## How fast may a close stack of wafers be ramped?

*I have a close stack of 300 mm silicon wafers in a furnace, and heat reaches each wafer only through its rim. The edge hoop stress may not exceed 10 MPa, the limit I also use for 200 mm wafers. What is the maximum ramp rate, and what is the smallest model that gives it?*

---

**Answer.** The limit is

$$b_{\max}=\frac{8Ds}{E\alpha R^2},$$

and two temperature functions plus one stress amplitude are enough to derive it.

**Premises.** Each wafer is a thin, flat, isotropic elastic disc of radius $R$ with a free rim. Its diffusivity $D$, Young's modulus $E$ and expansion coefficient $\alpha$ are constant. The faces exchange no net heat, the rim temperature is uniform, and every point warms at the same rate $b>0$ (quasi-steady ramp). Tension is positive, and $s$ is the limit on the magnitude of the hoop stress.

**Temperature: two functions.** With $\xi=r^2/R^2$, write

$$T=T_c(1-\xi)+T_e\,\xi,\qquad \Delta=T_e-T_c,$$

where $T_c$ and $T_e$ are the centre and edge temperatures. Since $\nabla^2 r^2=4$, the heat equation $\partial_t T=D\nabla^2T$ becomes $b=4D\Delta/R^2$ at every radius, so

$$\Delta=\frac{bR^2}{4D}.$$

**Stress: one amplitude.** Take $\sigma_r=A(1-\xi)$, which vanishes at the rim. Radial equilibrium then gives

$$\sigma_\theta=\frac{d(r\sigma_r)}{dr}=A(1-3\xi).$$

In plane stress, equilibrium and strain compatibility together require

$$\sigma_r+\sigma_\theta+E\alpha T=\text{const}.$$

The coefficient of $\xi$ must therefore vanish: $-4A+E\alpha\Delta=0$, or $A=E\alpha\Delta/4$. At the rim

$$\sigma_\theta(R)=-2A=-\frac{E\alpha\Delta}{2}=-\frac{E\alpha bR^2}{8D}.$$

The edge is in compression during heating. The centre is in tension with half that magnitude. Because $\sigma_\theta$ is linear in $\xi$, its largest magnitude is at the rim, and setting it equal to $s$ gives $b_{\max}$.

Where in the wafer does the hoop stress reach its limit? The plot shows both stress components during heating at $b_{\max}$, with $s=$ 10 MPa held fixed. The hoop stress falls from a tension of $s/2$ at the centre to $-s$ at the rim, the only place where it meets the limit, while the radial stress stays tensile inside and vanishes at the rim.

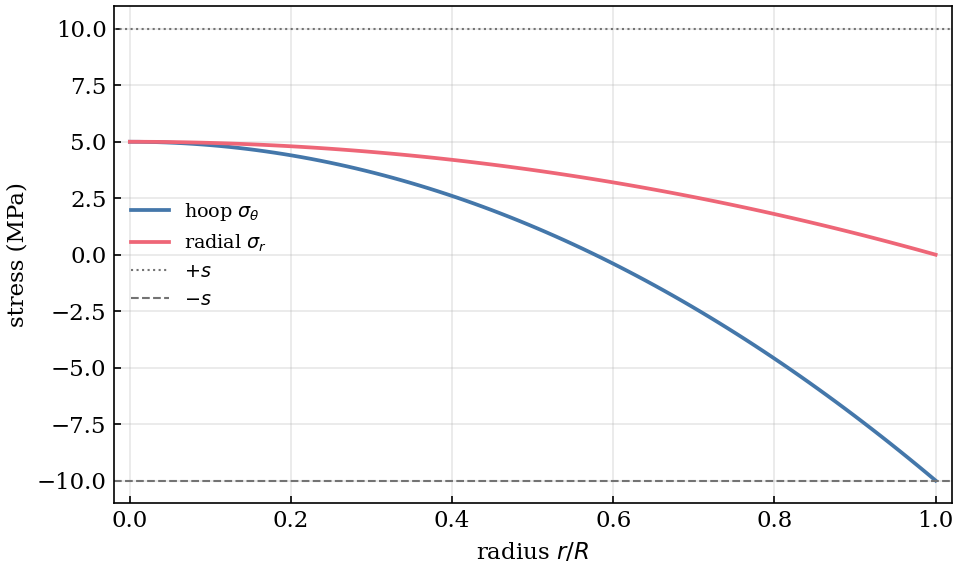

**Comparison with the general statement.** Now assume no profile in advance. The heat crossing radius $r$ must warm everything inside it, so $2\pi r D\,T'(r)=\pi r^2b$. Hence $T'=br/(2D)$, and integration from 0 to $R$ returns the same $\Delta$.

For any axisymmetric $T(r)$, equilibrium gives $\sigma_r+\sigma_\theta=r^{-1}d(r^2\sigma_r)/dr$. Its area average is zero for a free rim, so the constant above is $E\alpha\langle T\rangle$ and

$$\sigma_\theta(R)=E\alpha\left[\langle T\rangle-T(R)\right].$$

For the quadratic profile $\langle T\rangle-T(R)=-\Delta/2$. The small model thus agrees with the general result exactly.

**Numbers.** I use a model wafer with assumed constants $D=$ 0.1 cm²/s, $E=$ 160 GPa and $\alpha=$ 4 ppm/K; the results belong to this model.

| Diameter | $b_{\max}$ | $\Delta$ at the limit |
|---|---|---|
| 300 mm | 3.33 K/min | 31.2 K |
| 200 mm | 7.50 K/min | 31.2 K |

The temperature differences agree because $\Delta_{\max}=2s/(E\alpha)$ contains neither $R$ nor $D$. The larger wafer needs a ramp slower by the factor $4/9$, the inverse square of the diameter ratio.

For a quasi-steady cooling ramp, $b$ and all the stresses change sign, so the same bound applies to $|b|$.